# Oxide step between an n⁺ source and a lightly doped channel in steam

## Question

An n⁺ source (index $h$) lies beside a lightly doped channel (index $l$). Both surfaces start bare and oxidise in steam at 900 °C for $t_0=$ 1800 s. The oxide step is the thickness difference $\Delta=x_h-x_l$, taken far enough from the boundary for one-dimensional growth.

One condition is changed at a time, with the others kept:

1. The time is made four times as long.
2. The steam pressure is halved.
3. The source doping is raised until the interface rate constant there has doubled.
4. The temperature is lowered to 850 °C.
5. Both surfaces start with the same oxide, $x_0=$ 40 nm thick.

Predict the sign and size of the change in $\Delta$, and say whether its long-time limit moves.

## Model and base state

**Premises.**

- Oxidant dissolves at the oxide surface to $C_0=Kp$ (Henry's law, steam pressure $p$).
- It diffuses through the oxide in a quasi-steady state with diffusivity $D_{ox}$.
- It reacts at the interface to first order, with rate constant $k$.
- $D_{ox}$ and $K$ are the same over both areas. Doping enters through $k$ alone, with $k_h>k_l$, and each $k$ is constant in time.

Let $C_i$ be the interface concentration and $N$ the number of oxidant molecules taken up per volume of oxide. Equal fluxes $kC_i=D_{ox}(C_0-C_i)/x$ give

$$\frac{dx}{dt}=\frac{C_0/N}{1/k+x/D_{ox}}=\frac{B}{A+2x},\qquad A=\frac{2D_{ox}}{k},\quad B=\frac{2D_{ox}C_0}{N}.$$

Hence $B$ is common to both areas and $A_h<A_l$. Integration from $x=0$ gives

$$x^2+Ax=Bt,\qquad x=\frac{S-A}{2},\qquad S=\sqrt{A^2+4Bt}.$$

**Step.** Subtraction gives

$$\Delta=\frac{A_l-A_h}{2}-\frac{S_l-S_h}{2},\qquad \frac{S_l-S_h}{2}=\frac{A_l^2-A_h^2}{2(S_l+S_h)}.$$

The second term is the gap to the limit. It is positive and tends to zero as $t\to\infty$, so

$$\Delta_\infty=\frac{A_l-A_h}{2}.$$

This is a least upper bound, not reached at finite time. The approach is monotonic and concave:

$$\Delta'=B\left(\frac1{S_h}-\frac1{S_l}\right)>0,\qquad \Delta''=-2B^2\left(\frac1{S_h^3}-\frac1{S_l^3}\right)<0.$$

**Ratio.** From the growth law,

$$\frac{d\ln x}{dt}=\frac{B}{x(2x+A)}=\frac{B}{x^2+Bt}.$$

This is smaller for the thicker oxide, so $x_h/x_l$ falls with time. It starts at $A_l/A_h$, because $x\to Bt/A$ as $t\to0$. It tends to 1, because $x/\sqrt{Bt}\to1$ on both areas as $t\to\infty$.

**Numbers.** The model system has assumed parameters at 900 °C: $A_l=$ 600 nm, $A_h=$ 150 nm and $B=$ 40 nm²/s. All results below are the model's. At $t_0$:

- $x_l=$ 102.5 nm and $x_h=$ 203.6 nm
- $\Delta_0=$ 101.1 nm, against $\Delta_\infty=$ 225.0 nm
- $x_h/x_l=$ 1.99, down from $A_l/A_h=$ 4

## Prediction by reasoning

### 1. Four times the time

*Sign.* $\Delta$ rises, since $\Delta'>0$. The limit contains no time and stays.

*Size.* Each root obeys $S(4t)=\sqrt{A^2+16Bt}<2S(t)$. The gap is inversely proportional to $S_l+S_h$, so more than half of it remains:

$$\Delta_0<\Delta(4t_0)<\frac{\Delta_0+\Delta_\infty}{2}.$$

The new step therefore lies below 163.1 nm. Four times the time does not give four times the step.

### 2. Half the steam pressure

*Sign.* $B\propto C_0\propto p$, while $A=2D_{ox}/k$ contains no pressure. Half the pressure thus acts as half the time. $\Delta$ falls and the limit stays.

*Size.* $\Delta$ is concave in time and starts at zero, so $\Delta(t_0/2)>\Delta_0/2$. The new step lies between 50.6 nm and 101.1 nm.

*Fixed channel oxide.* If the time is adjusted to restore $x_l$, the product $Bt$ is restored too. Then $x_h$ and $\Delta$ return to their old values: pressure changes the duration, not the step.

### 3. Doubled rate constant at the source

*Sign.* $A_h$ is halved, while $A_l$ and $B$ stay. $x_h$ grows and $x_l$ does not change, so $\Delta$ rises. The limit rises by $A_h/4=$ 37.5 nm.

*Size.* Differentiating $x^2+Ax=Bt$ at fixed time gives

$$-\frac{\partial x}{\partial A}=\frac{x}{2x+A}=\frac{1}{2+A/x}<\frac12.$$

This sensitivity grows as $A$ falls, since $A/x$ then falls. Its starting value, multiplied by the change $A_h/2$, is therefore a lower bound:

$$\frac{A_h}{2}\,\frac{x_h}{2x_h+A_h}<\Delta-\Delta_0<\frac{A_h}{4}.$$

The rise lies between 27.4 nm and 37.5 nm.

*Ceiling.* However large $k_h$ becomes, $A_h>0$ keeps the limit below $A_l/2=$ 300 nm.

### 4. Lower temperature

**Further premises.** $B\propto e^{-E_B/k_BT}$ and $B/A\propto e^{-E_L/k_BT}$, with $T$ the Celsius temperature plus 273.15 K and $k_B$ the Boltzmann constant. The assumed energies are $E_B=$ 0.8 eV and $E_L=$ 2.0 eV, the same over both areas. Write

$$z=\frac1{k_B}\left(\frac1{T_{new}}-\frac1{T_{old}}\right),\qquad s=e^{(E_L-E_B)z},\qquad b=e^{-E_Bz}.$$

Both $A$ values are multiplied by $s=$ 1.70, and $B$ by $b=$ 0.703.

*Limit.* $\Delta_\infty$ is multiplied by $s>1$. It rises on cooling.

*Fixed time.* Dividing the new growth law by $s^2$ shows that $x/s$ obeys the old law at the time $bt/s^2$. Therefore

$$\Delta_{new}(t)=s\,\Delta_{old}\!\left(\frac{b}{s^2}t\right).$$

Since $b/s^2<1$, concavity and monotonic growth give

$$\frac{b}{s}\,\Delta_0<\Delta_{new}(t_0)<s\,\Delta_0,\qquad \frac bs=e^{-E_Lz}.$$

The bracket runs from 41.9 nm to 171.5 nm and contains $\Delta_0$. Its lower edge is approached as $t\to0$, where $\Delta\to Bt(1/A_h-1/A_l)$: there cooling lowers the step. As $t\to\infty$ cooling raises it. The two curves must cross, and the sign at $t_0$ is left to the calculation.

*Fixed channel oxide.* Here the sign is definite. Multiply both old $A$ values by a variable factor $\sigma$ and hold $x_l$ fixed:

$$x_h^2+\sigma A_hx_h=x_l^2+\sigma A_lx_l.$$

Differentiation gives

$$\frac{dx_h}{d\sigma}=\frac{A_lx_l-A_hx_h}{2x_h+\sigma A_h}=\frac{x_h^2-x_l^2}{\sigma(2x_h+\sigma A_h)}>0.$$

At equal channel oxide, cooling raises the step. By the scaling rule the new step is $s$ times the old step at channel thickness $x_l/s$, so it stays below $s\Delta_0$.

### 5. Equal initial oxide

*Sign.* Integration from $x_0$ replaces the thickness formula by

$$x=\frac{\sqrt{u^2+4Bt}-A}{2},\qquad u=A+2x_0.$$

At fixed time,

$$\frac{\partial x}{\partial x_0}=f(u)=\frac{u}{\sqrt{u^2+4Bt}},\qquad f'(u)=\frac{4Bt}{(u^2+4Bt)^{3/2}}>0.$$

Since $u_l>u_h$, the initial oxide adds more to the channel than to the source. $\Delta$ falls. The difference of the two roots still tends to zero at long time, so the limit stays.

*Size.* $f'$ decreases with $u$, while $u_l-u_h$ does not depend on $x_0$. Hence $f(u_l)-f(u_h)$ is largest at $x_0=0$, and

$$\Delta_0-\Delta<x_0\left(\frac{A_l}{S_l}-\frac{A_h}{S_h}\right).$$

The fall is less than 19.0 nm.

*Ratio.* It now starts at 1 instead of $A_l/A_h$, because both areas begin with $x_0$.

## Calculation

Thicknesses are in nm. Differences and ratios are formed before rounding.

| Condition | $x_l$ | $x_h$ | $\Delta$ | $x_h/x_l$ | $\Delta_\infty$ |
|---|---|---|---|---|---|
| Base | 102.5 | 203.6 | 101.1 | 1.99 | 225.0 |
| 1. Time × 4 | 314.8 | 466.9 | 152.1 | 1.48 | 225.0 |
| 2. Pressure × 1/2 | 55.0 | 129.0 | 74.1 | 2.35 | 225.0 |
| 3. $k_h$ × 2 | 102.5 | 233.4 | 130.9 | 2.28 | 262.5 |
| 4. Cooler, same time | 47.5 | 131.2 | 83.7 | 2.76 | 381.7 |
| 4. Cooler, same $x_l$ | 102.5 | 234.7 | 132.2 | 2.29 | 381.7 |
| 5. Initial oxide | 133.1 | 216.9 | 83.8 | 1.63 | 225.0 |

**Comparison with the predictions.**

1. The step rises by 50.9 nm and stays below its bound. The ratio falls.
2. The step falls by 27.1 nm, less than half of $\Delta_0$. The ratio rises, as it must for a shorter effective time.
3. The step rises by 29.8 nm, inside the predicted bracket.
4. At the same time the step falls by 17.4 nm, although its limit rises by 156.7 nm. The steps at the two temperatures are equal at $t=$ 4150 s. At the same channel oxide the step rises by 31.1 nm, and the oxidation then takes 4080 s.
5. The step falls by 17.3 nm, within its bound.

## Answer

| Change | $\Delta$ at $t_0$ | $\Delta_\infty$ |
|---|---|---|
| Longer time | rises | unchanged |
| Lower steam pressure | falls | unchanged |
| Larger $k_h$ | rises | rises |
| Lower temperature | falls for these parameters | rises |
| Equal initial oxide | falls | unchanged |

The limit moves when $A_l-A_h$ moves. Time, pressure and a common initial oxide change how far the step has advanced towards that limit. Cooling does both: it raises the limit and slows the approach. For these parameters the step falls at the fixed time $t_0$, but rises at the channel thickness that the base state has at $t_0$.

How long must the oxidation last before cooling raises the step at equal time? The plot shows $\Delta$ against time at 900 °C and 850 °C for initially bare surfaces, with the steam pressure and both dopings held at their base values ($A_l=$ 600 nm, $A_h=$ 150 nm and $B=$ 40 nm²/s at 900 °C). The cooler curve is the lower one at $t_0$, crosses the other at 4150 s and then climbs towards its higher limit.

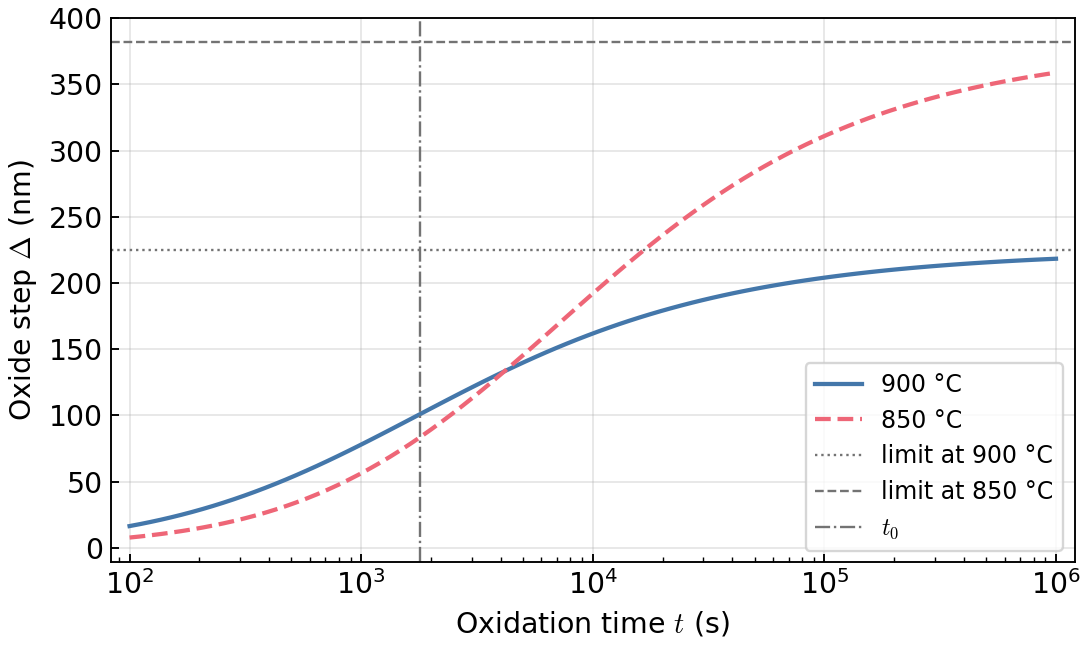

